# Appendix: Optimum residence time for radical production in a stirred plasma reactor

**Conventions.** A chamber of volume $V$ is perfectly stirred, so each species has one density throughout. Gas enters and leaves at the same volumetric rate $Q$, measured at the fixed chamber temperature, and the residence time is $\tau=V/Q$. The inlet contains feed molecules at density $n_0$ and no radicals. Inside the chamber the feed density is $n$ and the radical density is $r$. Electron impact dissociates a feed molecule at the rate $k_d$ and releases $m$ radicals. All rate constants are positive unless set to zero explicitly. They stay fixed when $\tau$ is varied, as does $n_0$; the feed supply $n_0V/\tau$ therefore changes with $\tau$.

## Problem 1. The steady state

Radicals are lost at the rate $k_w$ to products that return neither feed nor radicals. Find the steady densities and show that the reactor approaches them.

**Solution.** Inflow, outflow and reactions give

$$\frac{dn}{dt}=\frac{n_0-n}{\tau}-k_dn,\qquad
\frac{dr}{dt}=mk_dn-k_wr-\frac{r}{\tau}.$$

Setting the first derivative to zero gives

$$n=\frac{n_0}{1+k_d\tau}.$$

The second balance then gives $r=mk_dn\tau/(1+k_w\tau)$, hence

$$r(\tau)=\frac{mn_0k_d\tau}{(1+k_d\tau)(1+k_w\tau)}.$$

A deviation of $n$ from its steady value decays at the rate $1/\tau+k_d$. The deviation of $r$ is driven by this decaying term and damped at the rate $1/\tau+k_w$, so it also vanishes at long times.

## Problem 2. The optimum without feed return

Find the limiting forms of $r(\tau)$ and its greatest value.

**Solution.** For short and long residence times the leading forms are

$$r\simeq mn_0k_d\tau\quad(\tau\to0),\qquad
r\simeq\frac{mn_0}{k_w\tau}\quad(\tau\to\infty).$$

In the first limit, radicals are pumped out soon after they form. In the second, the feed supply per unit volume, $n_0/\tau$, limits their production. To locate the maximum between these limits, divide numerator and denominator by $\tau$:

$$r=\frac{mn_0k_d}{k_d+k_w+1/\tau+k_dk_w\tau}.$$

The part of the denominator that depends on $\tau$ is

$$\frac1\tau+k_dk_w\tau=
\left(\frac1{\sqrt\tau}-\sqrt{k_dk_w\tau}\right)^2+2\sqrt{k_dk_w}.$$

It is smallest when the square vanishes. The maximum is therefore unique and global:

$$\boxed{\tau_*=\frac1{\sqrt{k_dk_w}},\qquad
r_*=\frac{mn_0k_d}{(\sqrt{k_d}+\sqrt{k_w})^2}}$$

This result rests on the premise that a lost radical does not become feed again.

## Problem 3. Recombination that returns feed

Split the radical loss into two first-order parts, $k_w=k_c+k_r$. The part $k_c$ consumes radicals for good. The part $k_r$ recombines $m$ radicals into one feed molecule, which re-enters the gas. How does the optimum change?

**Solution.** Recombination removes $k_rr$ radicals per unit volume and time, and returns $k_rr/m$ feed molecules. The steady balances become

$$0=\frac{n_0-n}{\tau}-k_dn+\frac{k_rr}{m},\qquad
0=mk_dn-(k_c+k_r)r-\frac r\tau.$$

Divide the second balance by $m$ and add it to the first. Dissociation and recombination cancel, leaving

$$n=n_0-\frac rm(1+k_c\tau).$$

Insert this into the radical balance and collect the terms in $r$:

$$r(\tau)=\frac{mn_0k_d}{k_d+k_c+k_r+1/\tau+k_dk_c\tau}.$$

The product multiplying $\tau$ now contains $k_c$, not the total loss rate. For $k_c>0$, completing the square as in Problem 2 gives

$$\boxed{\tau_*=\frac1{\sqrt{k_dk_c}},\qquad
r_*=\frac{mn_0k_d}{(\sqrt{k_d}+\sqrt{k_c})^2+k_r}}$$

Recombination lowers the peak but leaves its position unchanged. Setting $k_r=0$ recovers Problem 2 with $k_w=k_c$.

If $k_c=0$, the result is instead

$$r(\tau)=\frac{mn_0k_d}{k_d+k_r+1/\tau}.$$

This rises at every finite $\tau$ towards $mn_0k_d/(k_d+k_r)$. There is no finite optimum, because each recombination replenishes the feed.

The steady state is again stable. The matrix that damps the deviations of $n$ and $r$ has positive trace and determinant

$$\left(\frac1\tau+k_d\right)\left(\frac1\tau+k_c+k_r\right)-k_dk_r
=\frac1{\tau^2}+\frac{k_d+k_c+k_r}{\tau}+k_dk_c>0.$$

Both eigenvalues therefore have positive real parts, and the deviations decay.

## Problem 4. The width of the maximum

For $k_c>0$, find the two residence times at which the radical density is half its peak value.

**Solution.** Define $x=\tau/\tau_*$, $g=\sqrt{k_dk_c}$ and $s=k_d+k_c+k_r$. The result of Problem 3 becomes

$$\frac{r}{r_*}=\frac{s+2g}{s+g(x+1/x)}.$$

The ratio is unchanged when $x$ is replaced by $1/x$. Lengthening the optimum residence time by some factor thus costs as much radical density as shortening it by the same factor.

At half maximum, $s+g(x+1/x)=2(s+2g)$, so

$$x+\frac1x=b,\qquad b=4+\frac sg,\qquad
x_\pm=\frac{b\pm\sqrt{b^2-4}}2.$$

The two roots have product 1. The half-maximum times are $\tau_*x_-$ and $\tau_*x_+$, with ratio $x_+^2$.

Since $k_d+k_c\ge2g$, it follows that $b\ge6$ and $x_+\ge3+2\sqrt2$. The two times therefore differ by at least the factor $(3+2\sqrt2)^2$, which is 34.0. Equality requires $k_d=k_c$ and $k_r=0$.

## Problem 5. Surface loss rates

Radicals of mass $M$ have a Maxwell velocity distribution at temperature $T$, with uniform density up to the surfaces. A surface of area $A$ removes a fraction $\gamma$ of the incident radicals. Find its contribution to the loss rate.

**Solution.** Let $v$ be the velocity component towards the surface. The incident flux is

$$\Gamma=r\sqrt{\frac{M}{2\pi k_BT}}\int_0^\infty
v\,e^{-Mv^2/(2k_BT)}\,dv
=r\sqrt{\frac{k_BT}{2\pi M}}=\frac{r\bar v}{4},$$

where $\bar v=\sqrt{8k_BT/(\pi M)}$ is the mean speed. The surface removes $\gamma\Gamma A$ radicals per unit time from a chamber containing $rV$ radicals. Its loss rate is therefore

$$k=\frac{\gamma\bar vA}{4V}.$$

For recombination, $\gamma$ counts every incident atom that eventually leaves in a molecule, including atoms that first wait on the surface.

## Problem 6. Oxygen atoms in a quartz-lined asher

A model asher is a cylinder of radius 20 cm and height 20 cm. A resist-covered wafer of radius 15 cm lies on one end face, and quartz covers the remaining inner surface. The gas temperature is 500 K. The inlet density corresponds to an O$_2$ pressure of 10 Pa at this temperature, and the mass of an O atom is 15.999 amu.

The model has four assumed parameters:

- electron density: 10¹⁰ cm$^{-3}$
- dissociation coefficient: 10⁻⁹ cm$^3$ s$^{-1}$
- recombination probability on quartz, $\gamma_q$: 0.001
- reaction probability on resist, $\gamma_c$: 0.01

Quartz returns recombined atoms as O$_2$. Resist converts O atoms into products that release neither O nor O$_2$. Find the optimum residence time, the peak O density and the fate of the supplied oxygen.

**Solution.** Each dissociation gives two atoms, so $m=2$. The ideal-gas law gives $n_0=p_0/(k_BT)$, or 1.45 × 10¹⁵ cm$^{-3}$. The mean speed of the atoms is 813 m/s.

The dissociation rate is the product of the electron density and the dissociation coefficient. The surface rates follow from Problem 5, with the wafer area $A_c=\pi R_w^2$ and the quartz area $A_q=2\pi R^2+2\pi RH-\pi R_w^2$. Here $R$ and $H$ are the chamber radius and height, and $R_w$ is the wafer radius.

| Process | Rate constant | Value (s$^{-1}$) |
|---|---|---:|
| Dissociation of O$_2$ | $k_d$ | 10 |
| Consumption by resist | $k_c$ | 5.72 |
| Recombination on quartz | $k_r$ | 3.50 |

Because quartz returns feed, the result of Problem 3 applies. The optimum residence time $1/\sqrt{k_dk_c}$ is 132 ms. The peak O density is 8.44 × 10¹⁴ cm$^{-3}$, or 0.582 times $n_0$. The required volumetric flow $V/\tau_*$ is 0.190 m$^3$/s, and the O$_2$ supply $n_0V/\tau_*$ is 2.75 × 10²⁰ molecules per second.

Treating quartz recombination as permanent loss would put $k_c+k_r$ in place of $k_w$ in Problem 2. The predicted optimum would then be 104 ms, with a peak of 0.521 times $n_0$. Both values are too low for this model, because that calculation omits the returned O$_2$.

The next table compares the loaded chamber with one in which resist consumption is switched off, $k_c=0$, while $k_d$ and $k_r$ are unchanged. Both columns use the $\tau_*$ of the loaded chamber.

| $\tau/\tau_*$ | $r/n_0$, with resist | $r/n_0$, without consumption |
|---:|---:|---:|
| 1/4 | 0.389 | 0.457 |
| 1/2 | 0.525 | 0.699 |
| 1 | 0.582 | 0.950 |
| 2 | 0.525 | 1.16 |
| 4 | 0.389 | 1.30 |

With resist, the density passes through its maximum at $\tau_*$. Without consumption, it continues to rise. By Problem 4, the loaded chamber reaches half its peak density at 20.7 ms and 844 ms.

The plot below shows $r/n_0$ against the residence time for both chambers, with $k_d$ fixed at 10 s$^{-1}$ and $k_r$ at 3.50 s$^{-1}$; $k_c$ is 5.72 s$^{-1}$ with resist and zero without consumption. The curves draw together at short residence times, where outflow dominates the loss of atoms. At longer times the loaded curve falls off symmetrically about $\tau_*$ on the logarithmic axis, while the other levels off towards $2k_d/(k_d+k_r)$, which is 1.48.

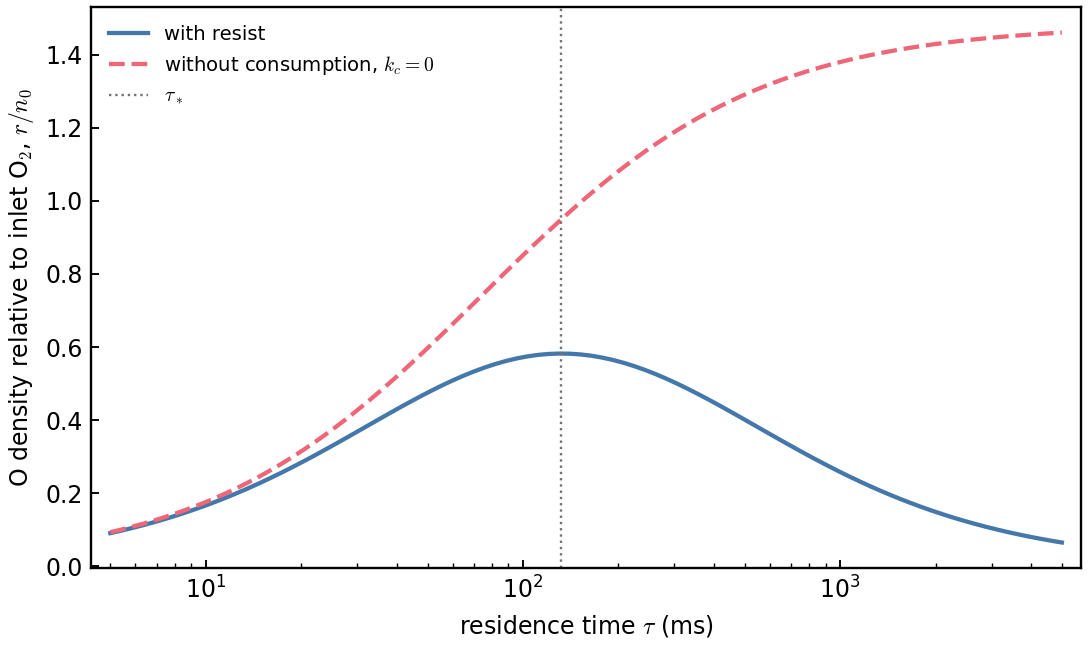

At the optimum, the oxygen balance of Problem 3 divides the supplied atoms into three shares:

| Fate of supplied oxygen | Expression | Share (%) |
|---|---|---:|
| Leaves as O$_2$ | $n/n_0$ | 48.9 |
| Leaves as O | $r_*/(2n_0)$ | 29.1 |
| Consumed by resist | $k_c\tau_*r_*/(2n_0)$ | 22.0 |

The flux of O atoms consumed per unit resist area is $\gamma_c\bar vr/4$. At fixed $\gamma_c$ and temperature it is proportional to $r$, so the same residence time maximizes consumption by the resist. At the optimum this flux is 1.72 × 10¹⁷ cm$^{-2}$ s$^{-1}$.